\section*{Lehmann--Maehly inclusion intervals}

Three matrices computed from a set of trial functions determine intervals that contain a guaranteed number of eigenvalues of a Hamiltonian. Together with a count of the levels below one reference energy, and with the Rayleigh--Ritz upper bounds, these intervals enclose individual levels from both sides.

\subsection*{1. Premises and data}

Inner products $\langle f|g\rangle$ are antilinear in the first argument, and $\|f\|^2=\langle f|f\rangle$. Eigenvalues are counted with their multiplicity. The interval $[\lambda,\rho)$ includes $\lambda$ and excludes $\rho$. We start from three premises.

\begin{description}
\item[P1.] The Hamiltonian $H$ is self-adjoint and has an orthonormal basis of eigenfunctions $u_m$, with eigenvalues $E_1\le E_2\le\dots$, of which finitely many lie below any given energy.
\item[P2.] The trial functions $\phi_1,\dots,\phi_n$ are linearly independent and lie in the domain of $H$. For a Schr\"odinger operator this requires that each $\phi_i$ obey the boundary conditions and that both $\phi_i$ and $H\phi_i$ be square integrable. Their span is called the trial space.
\item[P3.] The shift $\rho$ is a real energy for which the functions $\psi_i=(H-\rho)\phi_i$ are linearly independent.
\end{description}

A vanishing combination of the $\psi_i$ would make the same combination of the $\phi_i$ an eigenfunction with eigenvalue $\rho$. Premise P3 therefore follows from P2 whenever $\rho$ is not an eigenvalue.

The data of the method are the three Hermitian $n\times n$ matrices
\begin{equation}
S_{ij}=\langle\phi_i|\phi_j\rangle,\qquad
A_{ij}=\langle\phi_i|\psi_j\rangle,\qquad
B_{ij}=\langle\psi_i|\psi_j\rangle .
\label{eq:data}
\end{equation}
The matrices $S$ and $B$ are Gram matrices of independent functions, so both are positive definite. The matrix $A$ represents $H-\rho$. The matrix $B$ represents $(H-\rho)^2$ in the sense that one factor acts on each side of the inner product, so its definition does not require $H\phi_i$ to lie in the domain of $H$.

One identity connects such inner products with the spectrum. Let $f$ lie in the domain of $H$ and put $f_m=\langle u_m|f\rangle$. Self-adjointness gives $\langle u_m|Hf\rangle=E_mf_m$, and Parseval's theorem then gives, for any real $\lambda$,
\begin{equation}
\langle(H-\rho)f|(H-\lambda)f\rangle=\sum_m (E_m-\rho)(E_m-\lambda)\,|f_m|^2 .
\label{eq:parseval}
\end{equation}
For $\lambda<\rho$, the product $(E_m-\rho)(E_m-\lambda)$ is negative when $E_m$ lies between $\lambda$ and $\rho$, zero at the two ends, and positive outside. A negative value of the left side thus reveals an eigenvalue between $\lambda$ and $\rho$, although no eigenfunction is known.

\subsection*{2. The matrix problem}

Consider the generalized eigenvalue problem
\begin{equation}
A\mathbf{x}=\tau B\mathbf{x}.
\label{eq:pencil}
\end{equation}
Since $B$ is positive definite, it has a Cholesky factorization $B=LL^\dagger$ with invertible $L$. The substitution $\mathbf{y}=L^\dagger\mathbf{x}$ turns \eqref{eq:pencil} into the ordinary eigenvalue problem of the Hermitian matrix $L^{-1}A(L^\dagger)^{-1}$. There are therefore $n$ real roots $\tau_1\le\dots\le\tau_n$, and the eigenvectors can be chosen so that
\begin{equation}
\mathbf{x}_j^\dagger B\mathbf{x}_k=\delta_{jk},\qquad
\mathbf{x}_j^\dagger A\mathbf{x}_k=\tau_k\delta_{jk}.
\label{eq:vectors}
\end{equation}
Each eigenvector defines a pair of functions,
\begin{equation}
v_k=\sum_{i=1}^n(\mathbf{x}_k)_i\,\phi_i,\qquad w_k=(H-\rho)v_k .
\label{eq:vw}
\end{equation}
The $v_k$ form a basis of the trial space. Written for these functions, the relations \eqref{eq:vectors} read
\begin{equation}
\langle w_j|w_k\rangle=\delta_{jk},\qquad
\langle w_j|v_k\rangle=\tau_k\delta_{jk}.
\label{eq:ortho}
\end{equation}

The roots have the dimension of an inverse energy. If $\rho$ is not an eigenvalue, then $\phi_j=(H-\rho)^{-1}\psi_j$ and $A_{ij}=\langle\psi_i|(H-\rho)^{-1}\psi_j\rangle$. Equation \eqref{eq:pencil} is then the Rayleigh--Ritz problem of the operator $(H-\rho)^{-1}$ in the basis $\psi_i$, set up without inverting $H-\rho$. That operator has the eigenvalues $1/(E_m-\rho)$, so a root $\tau$ corresponds to the energy $\rho+1/\tau$.

Let $p$ be the number of negative roots, and define
\begin{equation}
\lambda_k=\rho+\frac{1}{\tau_k},\qquad k=1,\dots,p .
\label{eq:lambda}
\end{equation}
The most negative root has the reciprocal of smallest magnitude. Hence
\begin{equation}
\lambda_p\le\dots\le\lambda_2\le\lambda_1<\rho ,
\label{eq:order}
\end{equation}
and the $\lambda_k$ are numbered downward from the shift, whereas the $E_m$ are numbered upward from the ground state.

\subsection*{3. The inclusion theorem}

\textbf{Theorem.} Under P1--P3, for each $k=1,\dots,p$, the interval
\begin{equation}
[\lambda_k,\rho)=\Bigl[\rho+\frac{1}{\tau_k},\,\rho\Bigr)
\label{eq:interval}
\end{equation}
contains at least $k$ eigenvalues of $H$.

\emph{Step 1: a sign fixed by the matrices.} Fix $k$ and take any combination $f=\sum_{j=1}^k c_jv_j$ of the first $k$ functions in \eqref{eq:vw}. Then $(H-\rho)f=\sum_j c_jw_j$, and \eqref{eq:ortho} gives
\begin{equation}
\|(H-\rho)f\|^2=\sum_{j=1}^k|c_j|^2,\qquad
\langle(H-\rho)f|f\rangle=\sum_{j=1}^k\tau_j|c_j|^2 .
\label{eq:norms}
\end{equation}
By \eqref{eq:lambda}, $(H-\lambda_k)f=(H-\rho)f-f/\tau_k$. The left side of \eqref{eq:parseval} at $\lambda=\lambda_k$, which we call $Q(f)$, is therefore
\begin{equation}
Q(f)=\sum_{j=1}^k\Bigl(1-\frac{\tau_j}{\tau_k}\Bigr)|c_j|^2\le0 .
\label{eq:sign}
\end{equation}
The inequality holds because $\tau_j\le\tau_k<0$ implies $\tau_j/\tau_k\ge1$.

\emph{Step 2: a function that avoids the interval.} Suppose that $[\lambda_k,\rho)$ contains fewer than $k$ eigenvalues. Require $\langle u_m|f\rangle=0$ for every eigenfunction whose eigenvalue lies in that interval. These are fewer than $k$ homogeneous linear equations for the $k$ coefficients $c_j$, so they have a nonzero solution. Let $f$ be the function built from this solution.

\emph{Step 3: the sign fixed by the spectrum.} For this $f$, the sum in \eqref{eq:parseval} has no contribution from $[\lambda_k,\rho)$. For $E_m<\lambda_k$ both energy factors are negative, and for $E_m>\rho$ both are positive, so in either case their product is positive. For $E_m=\rho$ the product is zero. Every term is thus nonnegative, and $Q(f)\ge0$.

\emph{Step 4: the contradiction.} Steps 1 and 3 together give $Q(f)=0$. A sum of nonnegative terms vanishes when each term vanishes, so $f_m=0$ for all $E_m\ne\rho$. It follows that $(H-\rho)f=0$. The first relation in \eqref{eq:norms} then forces every $c_j$ to be zero, contrary to Step 2. The supposition of Step 2 is false, and the theorem is proved.

\subsection*{4. From intervals to bounds on numbered levels}

The theorem counts eigenvalues downward from $\rho$. To attach level numbers to them, we add a premise on how many levels lie below the shift.

\begin{description}
\item[P4.] At most $N$ eigenvalues lie below $\rho$. When $H$ has more than $N$ levels, this means $\rho\le E_{N+1}$.
\end{description}

The theorem with $k=p$ places at least $p$ eigenvalues below $\rho$, so $p\le N$. The eigenvalues in $[\lambda_k,\rho)$ carry at least $k$ different indices, none larger than $N$. The smallest of these indices is at most $N+1-k$. Since the eigenvalues are in ascending order,
\begin{equation}
E_{N+1-k}\ge\lambda_k,\qquad k=1,\dots,p .
\label{eq:lower}
\end{equation}

Upper bounds come from the same data. The matrix of $H$ in the trial functions is $A+\rho S$, so the Ritz values $\Lambda_1\le\dots\le\Lambda_n$ are the roots of
\begin{equation}
(A+\rho S)\mathbf{y}=\Lambda S\mathbf{y}.
\label{eq:ritz}
\end{equation}
Under P1 and P2, the Rayleigh--Ritz theorem gives $E_j\le\Lambda_j$.

The numbers $\Lambda_j-\rho$ are the eigenvalues of $A$ relative to $S$, and the $\tau_j$ are its eigenvalues relative to $B$. Both $S$ and $B$ are positive definite. By Sylvester's law of inertia, each set therefore has as many negative members as $A$ has negative eigenvalues. Thus $p$ equals the number of Ritz values below $\rho$. If the trial space is good enough that $\Lambda_N<\rho$, then $p\ge N$, and with $p\le N$ we have $p=N$. Putting $j=N+1-k$ in \eqref{eq:lower} gives the two-sided enclosure
\begin{equation}
\rho+\frac{1}{\tau_{N+1-j}}\le E_j\le\Lambda_j,\qquad j=1,\dots,N .
\label{eq:enclosure}
\end{equation}

Adding trial functions at fixed $\rho$, with P2 and P3 maintained, cannot widen this enclosure. To see this, apply the min--max principle to \eqref{eq:pencil}:
\begin{equation}
\tau_k=\min_{\dim V=k}\ \max_{0\ne f\in V}\
\frac{\langle f|(H-\rho)f\rangle}{\|(H-\rho)f\|^2},
\label{eq:minmax}
\end{equation}
where $V$ runs over subspaces of the trial space. A larger trial space offers more subspaces, so $\tau_k$ cannot increase. For a negative root this means that $\rho+1/\tau_k$ cannot decrease. The same argument applied to \eqref{eq:ritz} shows that $\Lambda_j$ cannot increase.

\subsection*{5. The intervals are optimal}

We call the interval \eqref{eq:interval} optimal if, with its upper end held at $\rho$, no higher lower end can be deduced from $S$, $A$, $B$ and the premises. To prove this, we construct a second Hamiltonian that has the same data and has eigenvalues at the points $\lambda_k$. The construction uses one more premise.

\begin{description}
\item[P5.] The matrix $A$ is nonsingular. Equivalently, no $\tau_k$ is zero, and $\rho$ is not a Ritz value.
\end{description}

Let $K$ be the finite-dimensional space spanned by all the $\phi_i$ and $\psi_i$. On $K$ define the Hermitian operator
\begin{equation}
H'=\rho+\sum_{k=1}^n\frac{|w_k\rangle\langle w_k|}{\tau_k},
\label{eq:witness}
\end{equation}
where the sum includes the positive roots. Being Hermitian on a finite-dimensional space, $H'$ satisfies P1. The second relation in \eqref{eq:ortho} gives
\begin{equation}
(H'-\rho)v_j=\sum_{k=1}^n\frac{w_k\,\langle w_k|v_j\rangle}{\tau_k}=w_j=(H-\rho)v_j .
\label{eq:agree}
\end{equation}
The $v_j$ span the trial space, so $H'\phi_i=H\phi_i$ for every $i$. Consequently $H'$ satisfies P2 and P3 and produces the same three matrices as $H$.

The spectrum of $H'$ can be read from \eqref{eq:witness}. The $w_k$ are orthonormal, so each is an eigenfunction with eigenvalue $\rho+1/\tau_k$. Any function in $K$ orthogonal to all the $w_k$ has eigenvalue $\rho$. The positive roots give eigenvalues above $\rho$, and the complete list of eigenvalues below $\rho$ is $\lambda_1,\dots,\lambda_p$.

Now choose any $\lambda$ with $\lambda_k<\lambda<\rho$. By \eqref{eq:order}, the interval $[\lambda,\rho)$ contains at most $k-1$ eigenvalues of $H'$. An argument that deduced $k$ eigenvalues in this interval from the data would apply to $H'$ as well, where its conclusion is false. No such argument exists, and \eqref{eq:interval} is optimal.

Knowledge of the count P4 does not change this conclusion, because $H'$ has $p\le N$ eigenvalues below $\rho$ and so satisfies P4 too. When $p=N$, the $j$th eigenvalue of $H'$ is $\lambda_{N+1-j}$, and $H'$ attains all the lower bounds in \eqref{eq:enclosure} at once.

\subsection*{6. One trial function gives Temple's bound}

Take $n=1$ and a normalized function $\phi$, with mean energy and variance
\begin{equation}
\bar E=\langle\phi|H\phi\rangle,\qquad \sigma^2=\|(H-\bar E)\phi\|^2 .
\label{eq:moments}
\end{equation}
In the decomposition $(H-\rho)\phi=(H-\bar E)\phi+(\bar E-\rho)\phi$ the two terms are orthogonal. Hence $A=\bar E-\rho$ and $B=\sigma^2+(\bar E-\rho)^2$. The single root $\tau_1=A/B$ is negative when $\bar E<\rho$, and then
\begin{equation}
\lambda_1=\rho+\frac{\sigma^2+(\bar E-\rho)^2}{\bar E-\rho}
=\bar E-\frac{\sigma^2}{\rho-\bar E}.
\label{eq:single}
\end{equation}
With $N=1$, the enclosure \eqref{eq:enclosure} becomes
\begin{equation}
\bar E-\frac{\sigma^2}{\rho-\bar E}\le E_1\le\bar E,
\qquad \bar E<\rho\le E_2 .
\label{eq:temple}
\end{equation}
The left inequality is Temple's bound. For general $n$, equation \eqref{eq:minmax} with $k=1$ shows that $\lambda_1$ is the largest value that the expression \eqref{eq:single} takes among the normalized functions of the trial space with $\bar E<\rho$.

\subsection*{7. Illustration: subbands at the Si/SiO$_2$ interface}

\paragraph{The model.} An electron in one parabolic valley moves in the silicon at depth $z>0$, with effective mass $m_z$ normal to the interface. The oxide is taken as an infinite barrier at $z=0$. The gate carries a charge $qN_s$ per unit area, where $q$ is the elementary charge. The compensating charge is taken to lie beyond the region occupied by the wave functions, so that Gauss's law gives a uniform field $F=qN_s/(\varepsilon_r\varepsilon_0)$ in the well. The subband edges, measured from the conduction band edge at the interface, are the eigenvalues of
\begin{equation}
H=-\frac{\hbar^2}{2m_z}\frac{d^2}{dz^2}+qFz,\qquad u(0)=0 .
\label{eq:well}
\end{equation}
The potential is bounded below and grows without limit, so the spectrum is discrete and P1 holds. Introduce the length and energy scales
\begin{equation}
\ell=\Bigl(\frac{\hbar^2}{2m_zqF}\Bigr)^{1/3},\qquad
E_0=qF\ell=\frac{\hbar^2}{2m_z\ell^2}.
\label{eq:scales}
\end{equation}
With $\xi=z/\ell$ we have $H=E_0h$, where $h=-d^2/d\xi^2+\xi$. From here on the method is applied to $h$, whose eigenvalues are $e_j=E_j/E_0$, so $\rho$, $\tau_k$, $\lambda_k$ and $\Lambda_j$ are pure numbers.

We take $N_s=3 \times 10^{12}$~cm$^{-2}$, the static dielectric constant of silicon $\varepsilon_r=11.7$ (compiled value, Ioffe Institute), and an assumed mass $m_z=0.9\,m_e$, where $m_e$ is the free electron mass. These inputs give $F=464$~kV/cm, $\ell=0.970$~nm and $E_0=45.00$~meV. All energies below are those of this model.

\paragraph{Choosing the shift.} To enclose two subbands we need P4 with $N=2$, that is, a lower bound on $e_3$. We obtain it from a solvable potential that lies below $\xi$.

The ratio $\tanh^2y/y$ is positive for $y>0$ and tends to zero at both ends of that range. Its logarithmic derivative, $4/\sinh2y-1/y$, vanishes where $\sinh2y=4y$. This equation has one positive root, because $\sinh(2y)/y$ increases steadily from 2. The root is $y=1.089$, and the maximum of the ratio is $\kappa=0.5826$. Putting $y=\xi/a$, for any width $a>0$, gives
\begin{equation}
\xi\ge\frac{a}{\kappa}\tanh^2\frac{\xi}{a}
=\frac{s(s+1)}{a^2}\tanh^2\frac{\xi}{a},
\qquad a^3=\kappa\,s(s+1),
\label{eq:compare}
\end{equation}
where the last relation defines $s>0$.

The right side is a P\"oschl--Teller potential. On the whole line its bound levels are $[s(s+1)-(s-\nu)^2]/a^2$, for integers $0\le\nu<s$, with parity $(-1)^\nu$. The wall at $\xi=0$ selects the odd states, $\nu=2j-1$. By the min--max principle, lowering a potential cannot raise any level, so
\begin{equation}
e_j\ge\frac{s(s+1)-(s-2j+1)^2}{a^2},\qquad 2j-1<s .
\label{eq:rough}
\end{equation}
The choice $s=10$ gives $a=4.002$ and $e_3\ge5.31$ to the figures shown. The shift $\rho=5$ therefore satisfies P4 with $N=2$.

\paragraph{Building the matrices.} Take the trial functions
\begin{equation}
\phi_i=\xi^ie^{-\beta\xi},\qquad i=1,\dots,n,\qquad \beta=\tfrac32 .
\label{eq:trial}
\end{equation}
They are independent, vanish at the wall and decay exponentially together with their derivatives, so P2 holds. Differentiating twice gives
\begin{equation}
\psi_i=(h-\rho)\phi_i=\sum_{r=-2}^{1}\gamma_{i,r}\,\xi^{i+r}e^{-\beta\xi},
\label{eq:psi}
\end{equation}
with the coefficients
\begin{equation}
\gamma_{i,-2}=-i(i-1),\quad \gamma_{i,-1}=2\beta i,\quad
\gamma_{i,0}=-(\beta^2+\rho),\quad \gamma_{i,1}=1 .
\label{eq:coeff}
\end{equation}
The highest power in $\psi_i$ is $\xi^{i+1}$, which is different for each $i$, so P3 holds. Every integral reduces to
\begin{equation}
M_\mu=\int_0^\infty\xi^\mu e^{-2\beta\xi}\,d\xi=\frac{\mu!}{(2\beta)^{\mu+1}} .
\label{eq:M}
\end{equation}
Leaving out the terms that contain the vanishing coefficient $\gamma_{1,-2}$, we find
\begin{equation}
\begin{gathered}
S_{ij}=M_{i+j},\qquad A_{ij}=\sum_r\gamma_{j,r}M_{i+j+r},\\
B_{ij}=\sum_{r,r'}\gamma_{i,r}\,\gamma_{j,r'}\,M_{i+j+r+r'} .
\end{gathered}
\label{eq:elements}
\end{equation}

In this example the definition of $B$ in \eqref{eq:data} cannot be replaced by applying the differential operator twice to one function. The function $\psi_1$ has the value $2\beta$ at the wall and so violates the boundary condition. Two integrations by parts leave a boundary term:
\begin{equation}
\int_0^\infty\phi_1\Bigl(-\frac{d^2}{d\xi^2}+\xi-\rho\Bigr)\psi_1\,d\xi
=B_{11}-\phi_1'(0)\,\psi_1(0)=B_{11}-2\beta .
\label{eq:boundary}
\end{equation}
For our parameters this integral is negative, with the value $-1.47$, whereas the squared norm is $B_{11}=1.53$.

\paragraph{Results.} We solve \eqref{eq:pencil} and \eqref{eq:ritz} for $n=4$, 6 and 8. In each case two roots $\tau_k$ are negative and the rest are positive, so $p=N=2$ and P5 holds. The enclosure \eqref{eq:enclosure} reads
\begin{equation}
\rho+\frac{1}{\tau_2}\le\frac{E_1}{E_0}\le\Lambda_1,\qquad
\rho+\frac{1}{\tau_1}\le\frac{E_2}{E_0}\le\Lambda_2 .
\label{eq:two}
\end{equation}
The table lists the two negative roots and the resulting bounds in meV, with lower bounds rounded down and upper bounds rounded up.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $\tau_1$ & $\tau_2$ & $E_1$, lower & $E_1$, upper & $E_2$, lower & $E_2$, upper\\
\hline
4 & $-0.97535$ & $-0.37552$ & 105.168 & 105.244 & 178.867 & 186.964\\
6 & $-1.06886$ & $-0.37566$ & 105.213 & 105.221 & 182.904 & 184.243\\
8 & $-1.09201$ & $-0.37567$ & 105.217 & 105.219 & 183.796 & 183.978\\
\hline
\end{tabular}
\end{center}

Both enclosures shrink from both ends as functions are added, in agreement with \eqref{eq:minmax}. For each row, the operator \eqref{eq:witness} has the same matrices and has its two lowest levels at the unrounded lower bounds, so the data of that row and the count $N=2$ permit no higher ones.

The well can also be solved directly, which gives an independent check. The decaying solution of $hu=eu$ is the Airy function $\mathrm{Ai}(\xi-e)$, and the wall requires $\mathrm{Ai}(-e)=0$. The first two roots, $e_1=2.33811$ and $e_2=4.08795$, give $E_1=105.218$~meV and $E_2=183.963$~meV. Both lie inside every corresponding enclosure in the table.

The lower bound on $E_2$ rises toward the Airy value both when functions are added and when the shift is raised, so a high shift matters most for a small trial space. The figure shows $E_0(\rho+1/\tau_1)$ for $n=4$, 6 and 8 at fixed $\beta=\tfrac32$, over shifts below 5.31, for which \eqref{eq:rough} guarantees P4 with $N=2$. The Ritz upper bound $E_0\Lambda_2$, drawn for $n=4$, does not depend on the shift.

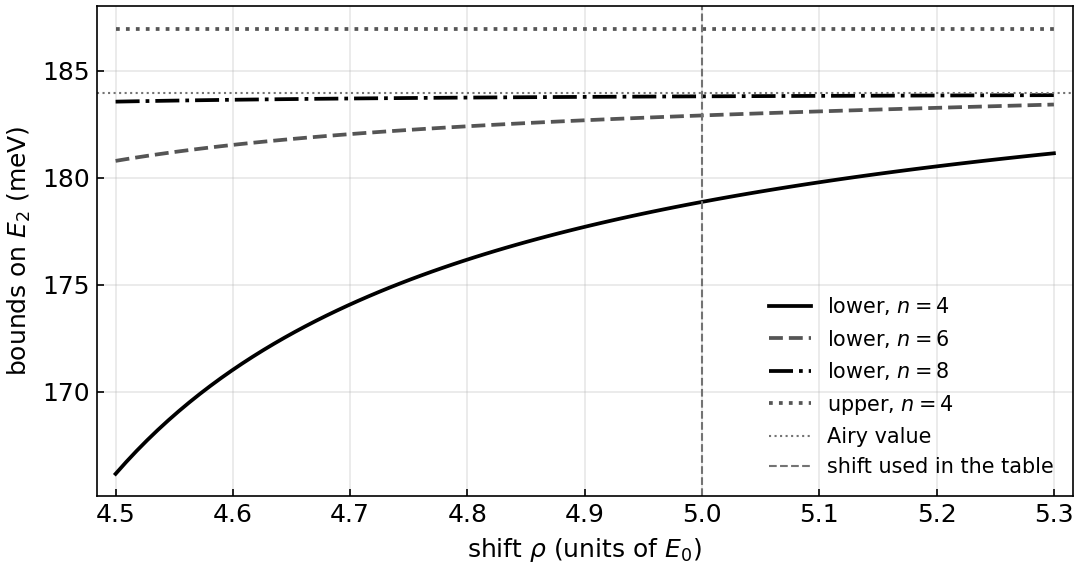

Two-sided bounds on the levels also bound their difference. Subtracting opposite ends of the intervals in \eqref{eq:two} gives
\begin{equation}
E_0(\lambda_1-\Lambda_1)\le E_2-E_1\le E_0(\Lambda_2-\lambda_2).
\label{eq:spacing}
\end{equation}
With eight trial functions, and without use of the Airy roots, the subband spacing of the model is thus proved to lie between 78.577~meV and 78.761~meV, an interval that contains the Airy value of 78.745~meV.